Appendix: Quadratic invariants and symplecticity of Runge–Kutta methods

A.1 Premises and conventions

Let the real vector y(t), with D components, obey the autonomous equation

dy/dt = f(y),   (A1)

where f is continuously differentiable. Vectors are columns, ᵀ denotes the transpose and I is a unit matrix. Latin stage indices run from 1 to s. An i that is not an index is the imaginary unit.

An s-stage Runge–Kutta method is defined by real coefficients a_ij and b_i, collected in a matrix A and a vector b. One step of size h > 0 takes y₀ to y₁ through the stage values Y_i and the slopes k_i:

Y_i = y₀ + h Σ_j a_ij k_j,   k_i = f(Y_i),   (A2)

y₁ = y₀ + h Σ_i b_i k_i.   (A3)

The method is called explicit if a_ij = 0 for j ≥ i, so that each stage follows from the preceding ones.

At h = 0 the stage equations (A2) have the solution Y_i = y₀, and their Jacobian with respect to the stage values is the unit matrix. By the implicit function theorem they have, for sufficiently small h, a unique solution near y₀, which is continuously differentiable in y₀ and h. We take h within the range in which this solution exists and is differentiable, and we take the arithmetic to be free of rounding.

As h → 0 every slope tends to f(y₀), so y₁ = y₀ + h (Σ_i b_i) f(y₀) + o(h). The method is called consistent if this agrees with the solution of (A1) to first order in h for every f, which means

Σ_i b_i = 1.   (A4)

Define the symmetric s × s matrix M by

m_ij = b_i a_ij + b_j a_ji − b_i b_j.   (A5)

The condition to be studied is M = 0, that is, m_ij = 0 for all i and j.

A.2 An identity for bilinear forms

Let ⟨u, v⟩ = uᵀCv, where C is any constant real matrix; no symmetry is required. Let two sets of vectors be related by the linear relations of a Runge–Kutta step,

U_i = u₀ + h Σ_j a_ij κ_j,   u₁ = u₀ + h Σ_i b_i κ_i,
V_i = v₀ + h Σ_j a_ij λ_j,   v₁ = v₀ + h Σ_i b_i λ_i,   (A6)

with arbitrary vectors κ_i and λ_i. Inserting u₁ and v₁ and using bilinearity gives

⟨u₁, v₁⟩ − ⟨u₀, v₀⟩ = h Σ_i b_i ⟨κ_i, v₀⟩ + h Σ_j b_j ⟨u₀, λ_j⟩ + h² Σ_ij b_i b_j ⟨κ_i, λ_j⟩.   (A7)

We now eliminate the initial vectors from the two single sums in favour of the stage vectors. In term i of the first sum we write v₀ = V_i − h Σ_j a_ij λ_j, and in term j of the second we write u₀ = U_j − h Σ_i a_ji κ_i. The two sums become

h Σ_i b_i ⟨κ_i, V_i⟩ − h² Σ_ij b_i a_ij ⟨κ_i, λ_j⟩,

h Σ_j b_j ⟨U_j, λ_j⟩ − h² Σ_ij b_j a_ji ⟨κ_i, λ_j⟩.

In (A7) the coefficient of h² ⟨κ_i, λ_j⟩ is therefore b_i b_j − b_i a_ij − b_j a_ji = −m_ij, and

⟨u₁, v₁⟩ − ⟨u₀, v₀⟩ = h Σ_i b_i [⟨κ_i, V_i⟩ + ⟨U_i, λ_i⟩] − h² Σ_ij m_ij ⟨κ_i, λ_j⟩.   (A8)

No expansion in h has been made, so (A8) holds for any step size.

A.3 Conservation of quadratic invariants

Let Q(y) = yᵀCy + dᵀy, with a constant symmetric matrix C and a constant vector d. We call Q an invariant of (A1) if its derivative along f vanishes at every point:

2 yᵀC f(y) + dᵀf(y) = 0 for all y.   (A9)

In (A8) take both sets of vectors to be the step itself: u₀ = v₀ = y₀, U_i = V_i = Y_i and κ_i = λ_i = k_i. Because C is symmetric, the square bracket equals 2 Y_iᵀC k_i. By (A3) the linear part of Q changes by h Σ_i b_i dᵀk_i. Adding the two parts,

Q(y₁) − Q(y₀) = h Σ_i b_i [2 Y_iᵀC k_i + dᵀk_i] − h² Σ_ij m_ij k_iᵀC k_j.

Since k_i = f(Y_i), each bracket is the left side of (A9) at the point Y_i and vanishes. This step uses the validity of (A9) at all points, as the stage values need not lie on the solution through y₀. There remains

Q(y₁) − Q(y₀) = −h² Σ_ij m_ij k_iᵀC k_j.   (A10)

If M = 0, then Q(y₁) = Q(y₀) for every quadratic invariant, and by induction Q keeps its initial value over any number of steps. Setting C = 0 in (A10) shows that linear invariants are conserved by every Runge–Kutta method, whatever M is.

The same identity gives the effect of an incomplete solution of the stage equations. Suppose that Y_i = y₀ + h Σ_j a_ij k_j + r_i with residuals r_i, while k_i = f(Y_i) and (A3) still hold. Then (A6) is satisfied by U_i = V_i = Y_i − r_i, and for M = 0 the argument above yields

Q(y₁) − Q(y₀) = −2h Σ_i b_i r_iᵀC k_i.   (A11)

A.4 Symplecticity

Let D be even and y = (q, p), with D/2 coordinates q and their conjugate momenta p. Let J be the constant matrix that maps (q, p) to (p, −q), so that Jᵀ = −J, J² = −I and JᵀJ = I. For a twice continuously differentiable Hamiltonian H, Hamilton's equations are (A1) with

f(y) = J ∇H(y).   (A12)

The step y₀ → y₁ is called symplectic if its Jacobian Ψ = ∂y₁/∂y₀ satisfies ΨᵀJΨ = J.

Choose two arbitrary vectors u₀ and v₀, and differentiate (A2) and (A3) with respect to y₀ along each of them. The derivatives along u₀ are

u₁ = Ψu₀,   U_i = (∂Y_i/∂y₀) u₀,   κ_i = (∂k_i/∂y₀) u₀,

and v₁, V_i and λ_i are defined in the same way from v₀. As h and the coefficients are constants, these vectors obey (A6). The chain rule applied to k_i = f(Y_i) gives

κ_i = F_i U_i,   λ_i = F_i V_i,   F_i = J H″(Y_i),

where H″ is the symmetric matrix of second derivatives of H.

Now use (A8) with C = J. The square bracket is

κ_iᵀJ V_i + U_iᵀJ λ_i = U_iᵀ(F_iᵀJ + J F_i) V_i,

and it vanishes because

F_iᵀJ + J F_i = H″(Y_i) JᵀJ + J² H″(Y_i) = H″(Y_i) − H″(Y_i) = 0.

The remaining relation holds for all u₀ and v₀, so it is an equation between matrices. With K_i = ∂k_i/∂y₀ it reads

ΨᵀJΨ − J = −h² Σ_ij m_ij K_iᵀJ K_j.   (A13)

If M = 0, the step is symplectic for every Hamiltonian of the stated class. The Jacobian of several steps is the product of the single-step Jacobians, so any sequence of steps of prescribed sizes is symplectic too. Taking determinants gives (det Ψ)² = 1. Since Ψ is continuous in h and equals I at h = 0, det Ψ = 1, and phase-space volume is preserved.

A.5 Gauss collocation satisfies the condition

Take s distinct nodes c_i in the interval from 0 to 1, and measure time within the step by τ = t/h. A collocation method constructs a polynomial Y(τ) of degree at most s that starts at Y(0) = y₀ and obeys the differential equation at the nodes, Y′(c_i) = h f(Y(c_i)). The new value is y₁ = Y(1).

Let ℓ_j(τ) be the Lagrange polynomial of degree s − 1 that equals 1 at c_j and 0 at the other nodes, and let L_j(τ) be its integral from 0 to τ. The derivative Y′ has degree at most s − 1 and is therefore fixed by its values at the nodes: Y′(τ) = h Σ_j k_j ℓ_j(τ), with k_j = f(Y(c_j)). Integration gives Y(τ) = y₀ + h Σ_j k_j L_j(τ). Evaluating this at τ = c_i and at τ = 1 reproduces (A2) and (A3) with

a_ij = L_j(c_i),   b_j = L_j(1).   (A14)

Gauss collocation takes as nodes the zeros of the shifted Legendre polynomial P(τ) = P_s(2τ − 1). This polynomial has s simple zeros between 0 and 1, and it is orthogonal on that interval to all polynomials of lower degree.

Any polynomial φ of degree at most 2s − 1 can be divided by P to give φ = Pχ + ρ, where χ and ρ have degree at most s − 1. The integral of Pχ vanishes by orthogonality. The remainder equals its Lagrange interpolant, so its integral is Σ_k b_k ρ(c_k). Finally ρ(c_k) = φ(c_k), because P(c_k) = 0. Hence

∫₀¹ φ(τ) dτ = Σ_k b_k φ(c_k) for deg φ ≤ 2s − 1.   (A15)

The choice φ = 1 shows that the method is consistent. Next choose

φ = (L_i L_j)′ = ℓ_i L_j + L_i ℓ_j,

which has degree 2s − 1. The left side of (A15) is L_i(1) L_j(1) − L_i(0) L_j(0) = b_i b_j. On the right side ℓ_i selects the node c_i and ℓ_j selects the node c_j, which leaves b_i L_j(c_i) + b_j L_i(c_j). By (A14),

b_i b_j = b_i a_ij + b_j a_ji.

Thus M = 0 for Gauss collocation with any number of stages.

For s = 1 the node is 1/2, and a₁₁ = 1/2, b₁ = 1; this is the implicit midpoint rule. For s = 2 the nodes are c₁ = 1/2 − √3/6 and c₂ = 1/2 + √3/6, and (A14) gives

a₁₁ = a₂₂ = 1/4,   a₁₂ = 1/4 − √3/6,   a₂₁ = 1/4 + √3/6,   b₁ = b₂ = 1/2.

A.6 No consistent explicit method satisfies it

In an explicit method a_ii = 0, so the diagonal elements of (A5) are m_ii = −b_i². If M vanished, every b_i would vanish, in contradiction with (A4). More precisely, the Cauchy–Schwarz inequality gives 1 = (Σ_i b_i)² ≤ s Σ_i b_i², so that

tr M = −Σ_i b_i² ≤ −1/s.   (A16)

Sections A.3 and A.4 established M = 0 as a sufficient condition. To prove that explicit methods lack the two properties themselves, we exhibit a system on which they fail. Take the oscillator H = ω(q² + p²)/2 with ω > 0. The variable w = q − ip obeys dw/dt = iωw, and |w|² = q² + p² is a quadratic invariant.

Put θ = ωh and z = iθ, and let e be the vector of s ones. The stage values of w are σ_i w₀, where (A2) requires σ = e + zAσ. Equation (A3) then gives

w₁ = R(z) w₀,   R(z) = 1 + z bᵀ(I − zA)⁻¹e.   (A17)

In the (q, p) plane the step is a rotation combined with a scaling by |R|. It multiplies the invariant by |R|², and ΨᵀJΨ = (det Ψ) J = |R|² J. The slopes are iωσ_i w₀, so (A10) takes the form

|R(iθ)|² − 1 = −θ² Σ_ij m_ij Re(σ_i* σ_j),   (A18)

where the asterisk denotes the complex conjugate.

For an explicit method A is strictly lower triangular, so Aˢ = 0 and the geometric series for (I − zA)⁻¹ terminates. Then R is a polynomial. Its coefficient of z is Σ_i b_i = 1, so its degree ν is at least 1. It follows that |R(iθ)|² − 1 is a polynomial in θ of degree 2ν with a positive leading coefficient, and it has finitely many zeros. Apart from these finitely many step sizes, a consistent explicit method neither conserves the invariant of the oscillator nor is symplectic for it.

A.7 Precessing classical spins

Let site α of a lattice carry the magnetic moment μn_α, where n_α is initially a unit vector whose three Cartesian components are integrated as independent variables. With symmetric exchange energies ε_αβ and ε_αα = 0, the Heisenberg energy and the local fields are

E = −(1/2) Σ_αβ ε_αβ n_α·n_β,   B_α = −(1/μ) ∂E/∂n_α = (1/μ) Σ_β ε_αβ n_β.

We take undamped precession, with the convention γ = g μB/ħ > 0, where μB is the Bohr magneton:

dn_α/dt = γ B_α × n_α.   (A19)

The cross product is perpendicular to both of its factors. Therefore d|n_α|²/dt = 2γ n_α·(B_α × n_α) = 0 and dE/dt = −μγ Σ_α B_α·(B_α × n_α) = 0, for vectors n_α of any length. Each squared spin length and the energy are thus quadratic invariants in the sense of (A9). By Section A.3, which needs no canonical coordinates, a method with M = 0 conserves all of them together in the nonlinear system (A19).

Now hold all spins but one fixed along the z axis. The free spin n feels a constant field B = Λ/μ along that axis, where Λ = Σ_β ε_αβ is taken to be positive and the same for all sites. Its component n_z has zero slope at every stage and stays constant. The combination w = n_x + i n_y obeys dw/dt = iωw with ω = γB, so (A17) applies. After N steps from a unit vector,

|n|² = n_z² + (1 − n_z²) |R(iθ)|^(2N),   Δ = N [arg R(iθ) − θ],   (A20)

where Δ is the accumulated error of the precession angle.

We compare three explicit methods, listing their nonzero coefficients, with the first two Gauss methods. The functions R follow from (A17).

Euler, b₁ = 1:
R = 1 + z,   |R|² = 1 + θ².

Heun, a₂₁ = 1, b₁ = b₂ = 1/2:
R = 1 + z + z²/2,   |R|² = 1 + θ⁴/4.

Classical four-stage method (RK4), a₂₁ = a₃₂ = 1/2, a₄₃ = 1, b₁ = b₄ = 1/6, b₂ = b₃ = 1/3:
R = 1 + z + z²/2 + z³/6 + z⁴/24,   |R|² = 1 − θ⁶/72 + θ⁸/576.

Gauss, s = 1:
R = (1 + z/2)/(1 − z/2),   arg R = 2 arctan(θ/2) = θ − θ³/12 + O(θ⁵).

Gauss, s = 2:
R = (1 + z/2 + z²/12)/(1 − z/2 + z²/12),   arg R = 2 arctan[(θ/2)/(1 − θ²/12)] = θ − θ⁵/720 + O(θ⁷), for θ² < 12.

In both Gauss methods the denominator is det(I − zA). At z = iθ it has imaginary part −θ/2 and cannot vanish for h > 0, so the stage equations are solvable for every step size. The numerator is its complex conjugate, so |R| = 1, as (A18) requires.

A.8 Numerical illustration: a spin in a model of bcc Fe

We use the compiled values μ = 2.13 μB for the spin moment per atom of bcc Fe (Ekholm 2018) and T_C = 1043 K for its Curie temperature (Arale Brännvall 2024). The model assumes g = 2 and fixes Λ by classical mean-field theory, so the results below are those of the model.

In mean-field theory each neighbour is replaced by its thermal mean, of magnitude n̄ along z, and one spin has the energy −Λ n̄ n_z. The Boltzmann average over the unit sphere at temperature T gives the self-consistency condition

n̄ = coth x − 1/x,   x = Λ n̄/(k_B T).

The right side is x/3 + O(x³), so a nonzero solution branches off from n̄ = 0 at k_B T = Λ/3. Identifying this temperature with T_C gives Λ = 3 k_B T_C = 0.270 eV. With the neighbours held fully aligned, the field is B = 2190 T, the angular frequency is ω = 3.85 × 10¹⁴ s⁻¹, and the precession period is 16.3 fs.

Take h = 1.0 fs, so that θ = 0.385, and start from a unit vector with n_z = 0.8. After N = 1000 steps, or 1 ps, (A20) gives the following values.

Method | |R|² − 1 | spin length | Δ (rad)
Euler | 0.148 | 5.5 × 10²⁹ | −17.4
Heun | 0.00547 | 9.22 | 9.04
RK4 | −4.42 × 10⁻⁵ | 0.9922 | −0.0665
Gauss, s = 1 | 0 | 1.0000 | −4.64
Gauss, s = 2 | 0 | 1.0000 | −0.0116

The Euler and Heun methods lengthen the spin without bound as N grows. RK4 has |R| < 1 for 0 < θ² < 8 and shortens it, here by 0.78 percent; as N grows further, the transverse component decays and the length tends to n_z. The energy of the free spin, −μB n_z, is a linear invariant and is conserved by all five methods, so its constancy is no test of the spin length.

The plot below shows the spin length from (A20) against the number of steps, starting from a unit vector with n_z = 0.8, for the Gauss methods and for RK4 with h = 2.0, 1.0 and 0.5 fs. A smaller step only postpones the decay of the RK4 length towards n_z, whereas the Gauss methods, which have M = 0, keep the length at 1 for every h and N.

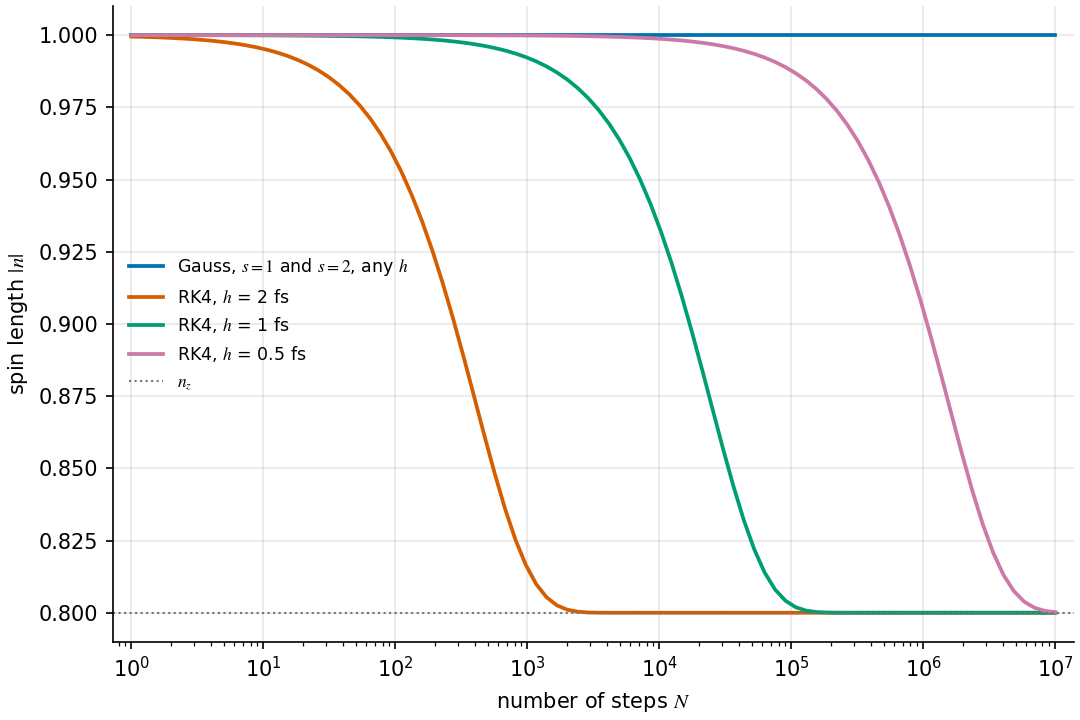

Conservation of the length and accuracy of the angle are separate properties: the midpoint rule keeps the length at 1, yet its angle error is larger in magnitude than that of RK4. The two-stage Gauss method keeps the length at 1 and has an angle error smaller than that of RK4 by a factor of 5.7.